# Surface generation from a line that starts in the wrong place

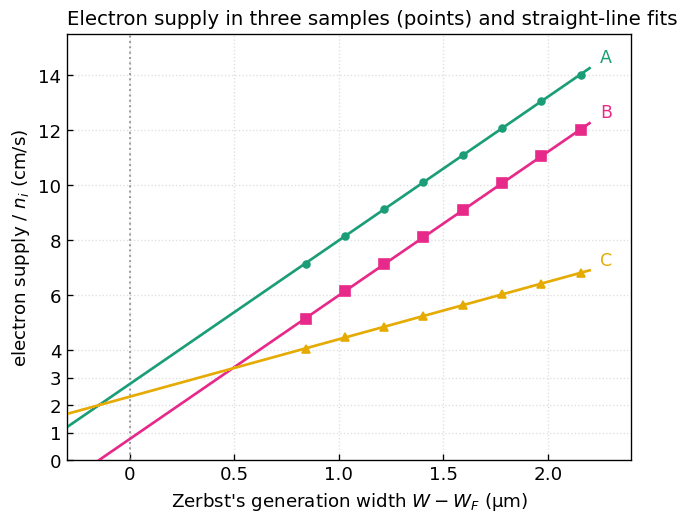

**Problem.** Three silicon MOS capacitors are pulsed into deep depletion in the dark. Heat then creates electrons, which collect under the gate while the depletion width $W$ shrinks to its final value $W_F$. The points are computed from a depletion model. A, B and C share doping, oxide, voltage step and temperature, and differ only in two quantities:

- the generation lifetime $\tau_g$ of the silicon
- the surface term $s$, a constant supply from exposed surface beside the gate

The supply is divided by $n_i$, the intrinsic carrier density. B has $s=0$. Find $s$ for A and C.

## Solution

**1. Calibrate with B.** Zerbst's method takes $W-W_F$ as the width that generates electrons, and reads $s$ where the line meets the dotted vertical. B has no surface supply, yet it is still above zero there. Follow it down to the horizontal axis: it arrives at about $-0.15$ µm. Subtracting all of $W_F$ removes some silicon that does generate, so the fitted lines behave as if the width were $W-W_F+\delta$, with $\delta\approx0.15$ µm.

**2. Write the law.** With $m$ the slope of a line,

$$\frac{\text{supply}}{n_i}=m\,(W-W_F+\delta)+s .$$

The slope is set by the lifetime, $m\approx1/\tau_g$. At $W-W_F=-\delta$ the first term vanishes for every lifetime, and only $s$ remains. The capacitor never visits this place; it is a property of the extended lines.

**3. Read A and C there.** They cross. The height of the crossing is the surface term of both samples, and it lies on a labelled tick.

**4. Check at the dotted line.** The law says that each intercept exceeds $s$ by $m\delta$. Between 1.0 and 2.0 µm, A climbs from 8.0 to 13.2 cm/s and C from 4.4 to 6.5 cm/s. Hence

$$m_A\delta=5.2\times0.15\approx0.8\ \text{cm/s},\qquad m_C\delta=2.1\times0.15\approx0.3\ \text{cm/s}.$$

Take these from the two intercepts and you return to the height found in step 3. The gap between A and C on the dotted line therefore comes from their lifetimes alone. B runs parallel to A, so its whole intercept should be 0.8 cm/s, as drawn.

## Use it on a new case

A fourth capacitor of the same build gives a line with slope 10.4 cm/s per µm and intercept 1.5 cm/s. How much of that intercept is surface?

*Answer.* The false part is $10.4\times0.15\approx1.6$ cm/s. Within reading accuracy this is all of it, so the line gives no evidence of surface generation.

For another doping, oxide or voltage step, $\delta$ must be found afresh. The same holds for other traps: those assumed here sit at midgap and have equal electron and hole lifetimes.